# Reciprocal law for two unsaturated half-cycles with memory

## Statement

A cycle of thermal atomic layer etching of Al₂O₃ consists of an HF dose followed by a trimethylaluminium (TMA) dose. The HF dose converts a fraction $f$ of the unmodified surface sites to fluoride. The TMA dose clears a fraction $g$ of the fluorinated sites and exposes fresh oxide. With $0<f\le1$ and $0<g\le1$, the steady etch per cycle, divided by its value at $f=g=1$, is

$$E=\frac{fg}{f+g-fg},\qquad\text{or}\qquad \frac1E=\frac1f+\frac1g-1 .$$

The product $fg$ is the etch of the first cycle on a surface without fluoride. Fluoride left by one TMA dose remains available to the next, and the etch in cycle $n$ from such a start is

$$e_n=E\,(1-\lambda^n),\qquad \lambda=(1-f)(1-g).$$

Thus $fg=E(1-\lambda)$: the product falls short of the steady etch by the fraction $\lambda$.

**Premises.** The model's stoichiometry is

$$\mathrm{Al_2O_3+6\,HF\to2\,AlF_3+3\,H_2O},$$
$$\mathrm{AlF_3+2\,Al(CH_3)_3\to3\,AlF(CH_3)_2}.$$

Each site is either unmodified or fluorinated. Clearing a site exposes one unmodified site, so the number of sites is constant. Further HF leaves a fluorinated site unchanged, TMA leaves an unmodified site unchanged, and purges change neither. The fractions $f$ and $g$ are the same in every cycle and do not depend on coverage.

## Dimensional analysis

Let each half-reaction be first order, with rate constants $k_F,k_R$ and dose times $t_F,t_R$. Then

$$f=1-e^{-a},\quad g=1-e^{-b},\quad a=k_Ft_F,\quad b=k_Rt_R .$$

The etch depth per cycle $h$, its saturated value $h_s$, two times and two rate constants are six quantities with two dimensions, length and time. They form four dimensionless groups: $h/h_s$, $a$, $b$ and $k_F/k_R$. The last drops out, because each rate constant enters through its product with a dose time:

$$\frac h{h_s}=E(a,b)=\frac{2\sinh(a/2)\sinh(b/2)}{\sinh((a+b)/2)} .$$

This function is symmetric, so exchanging the values of $a$ and $b$ leaves the steady etch unchanged. The memory factor is $\lambda=e^{-(a+b)}$, and the transient decays by a factor $e$ in $1/(a+b)$ cycles.

## Limits and leading corrections

Write $\varepsilon=1-f=e^{-a}$ and $\delta=1-g=e^{-b}$.

| Regime | Steady etch $E$ |
|---|---|
| $a\to0$, $b$ fixed | $a-\tfrac12a^2\coth(b/2)+O(a^3)$ |
| $b\to0$, $a$ fixed | $b-\tfrac12b^2\coth(a/2)+O(b^3)$ |
| $a\to\infty$, $b$ fixed | $g-g^2\varepsilon+O(\varepsilon^2)$ |
| $b\to\infty$, $a$ fixed | $f-f^2\delta+O(\delta^2)$ |
| $a,b\to0$, $a/b$ fixed | $\dfrac{ab}{a+b}\left[1-\dfrac{ab}{12}+O(a^4)\right]$ |
| $a,b\to\infty$ | $1-\varepsilon-\delta+2\varepsilon\delta$ + third order in $\varepsilon,\delta$ |

For short HF and long TMA doses the fourth row applies. Incomplete removal costs $f^2\delta$ to first order, whereas the product $fg=f-f\delta$ would give a cost of $f\delta$. Memory reduces this loss by the factor $f$.

When both doses are short, scaling both times by $s$ scales $E$ by $s$ at leading order, while $fg\approx ab$ scales as $s^2$.

How far does the first-cycle etch $fg$ fall below the steady etch $E$ as both doses are shortened? The plot shows the two against $a+b$, with $a=b$ throughout. They merge at long doses and separate towards short ones, where $fg$ falls more steeply; at the marked value $a+b=\ln2$, $E$ is twice $fg$.

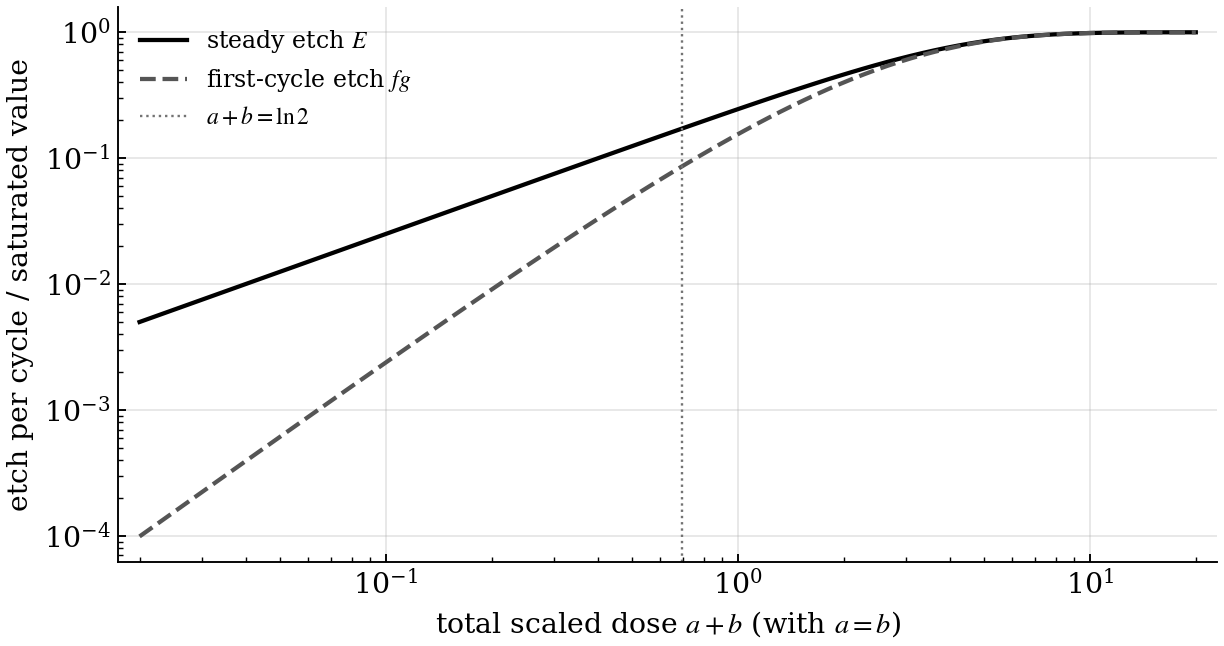

## Crossovers

- **HF dose at fixed TMA dose.** The linear law $E\approx a$ meets the plateau $E=g$ at $a=g$, hence at $t_F=g/k_F$.
- **TMA dose at fixed HF dose.** The linear law $E\approx b$ meets the plateau $E=f$ at $b=f$, hence at $t_R=f/k_R$.
- **Controlling dose.** The relative sensitivities are
$$\frac{\partial\ln E}{\partial\ln a}=\frac{aE}{4\sinh^2(a/2)},\qquad \frac{\partial\ln E}{\partial\ln b}=\frac{bE}{4\sinh^2(b/2)} .$$
They are equal at $a=b$; elsewhere the smaller of $a$ and $b$ has the larger sensitivity.
- **Memory.** The steady etch is twice the first-cycle etch when $\lambda=1/2$, that is, at $a+b=\ln2$.
- **Best division.** At fixed $a+b$, $E$ is greatest at $a=b$, where $E=\tanh((a+b)/4)$.

## Numbers for a model Al₂O₃ film

Assumed parameters are $k_F=$ 0.5 s⁻¹, $k_R=$ 0.25 s⁻¹ and $h_s=$ 0.05 nm. The results below belong to this model film. "Corrected limit" means the matching expression from the table of limits, without its remainder.

| HF time (s) | TMA time (s) | $fg$ | $E$ | Corrected limit | $h$ (nm) |
|---|---|---|---|---|---|
| 0.4 | 8 | 0.1567 | 0.1763 | 0.1768 | 0.00881 |
| 0.4 | 0.8 | 0.03286 | 0.09967 | 0.09967 | 0.00498 |
| 4 | 0.8 | 0.1567 | 0.1763 | 0.1768 | 0.00881 |
| 4 | 8 | 0.7476 | 0.7616 | 0.7660 | 0.0381 |

The first row is the case of short HF and long TMA doses. The third row has the same $E$ because $a$ and $b$ have exchanged values.

In the first row $f=$ 0.181, $g=$ 0.865 and $\lambda=$ 0.111. The HF crossover lies at 1.73 s, above the HF time used; the TMA crossover lies at 0.725 s, below the TMA time used. The relative sensitivities are 0.878 to the HF dose and 0.0638 to the TMA dose, so HF controls the etch.

From a fluoride-free start, $N$ cycles remove

$$H_N=h_sE\left[N-\frac{\lambda(1-\lambda^N)}{1-\lambda}\right].$$

For $N=$ 50 this gives 0.4396 nm.

## Proofs

**Steady etch and transient.** Let $\theta_n$ be the fluorinated fraction after cycle $n$. The next HF dose raises it to $f+(1-f)\theta_n$. The TMA dose removes a fraction $g$ of this, so

$$e_{n+1}=g[f+(1-f)\theta_n],\qquad \theta_{n+1}=f(1-g)+\lambda\theta_n .$$

Since $0\le\lambda<1$, $\theta_n$ converges to $\theta_*=f(1-g)/(1-\lambda)$. Substitution gives

$$E=fg\left[1+\frac{\lambda}{1-\lambda}\right]=\frac{fg}{1-\lambda},$$

and $1-\lambda=f+g-fg$. With $\theta_0=0$, $\theta_n=\theta_*(1-\lambda^n)$. Because $g(1-f)\theta_*=\lambda E$,

$$e_{n+1}=fg+\lambda E(1-\lambda^n)=E(1-\lambda^{n+1}).$$

Summing the geometric series over $N$ cycles gives $H_N$.

**Origin of the $-1$.** Read $f$ and $g$ as independent success probabilities per dose. A fresh site waits on average $1/f$ HF doses for conversion, then $1/g$ TMA doses for clearing. The first of these TMA doses falls in the cycle of conversion, so the mean time between clearings is $1/f+1/g-1$ cycles. By the renewal theorem its reciprocal is the long-run etch rate per site.

**Limits.** From $1/(1-e^{-x})=\tfrac12+\tfrac12\coth(x/2)$ follows

$$\frac1E=\tfrac12\coth\frac a2+\tfrac12\coth\frac b2 ,$$

and the addition theorem for $\sinh$ gives the form under dimensional analysis. Inserting $\tfrac12\coth(x/2)=1/x+x/12+O(x^3)$ for $a$ alone gives the first row of the table of limits; symmetry gives the second. Inserting it for both gives

$$\frac1E=\frac{a+b}{ab}\left[1+\frac{ab}{12}+O(a^4)\right],$$

whose inverse is the fifth row. For long TMA doses,

$$E=\frac{f(1-\delta)}{1-(1-f)\delta}=f-f^2\delta+O(\delta^2),$$

and symmetry gives the third row. Expanding $E=(1-\varepsilon)(1-\delta)/(1-\varepsilon\delta)$ gives the last.

**Crossovers.** Differentiating $1/E$ with respect to $a$ gives $\partial E/\partial a=E^2/[4\sinh^2(a/2)]$, hence the sensitivity. The function $x/\sinh^2(x/2)$ has logarithmic derivative $1/x-\coth(x/2)$. This is negative for $x>0$, because $\coth(x/2)>2/x$. The function therefore decreases, and the smaller dose has the larger sensitivity. Finally,

$$E=\frac{\cosh((a+b)/2)-\cosh((a-b)/2)}{\sinh((a+b)/2)} .$$

At fixed $a+b$ this is greatest where $\cosh((a-b)/2)$ is least, at $a=b$. The identity $(\cosh x-1)/\sinh x=\tanh(x/2)$ gives the stated maximum.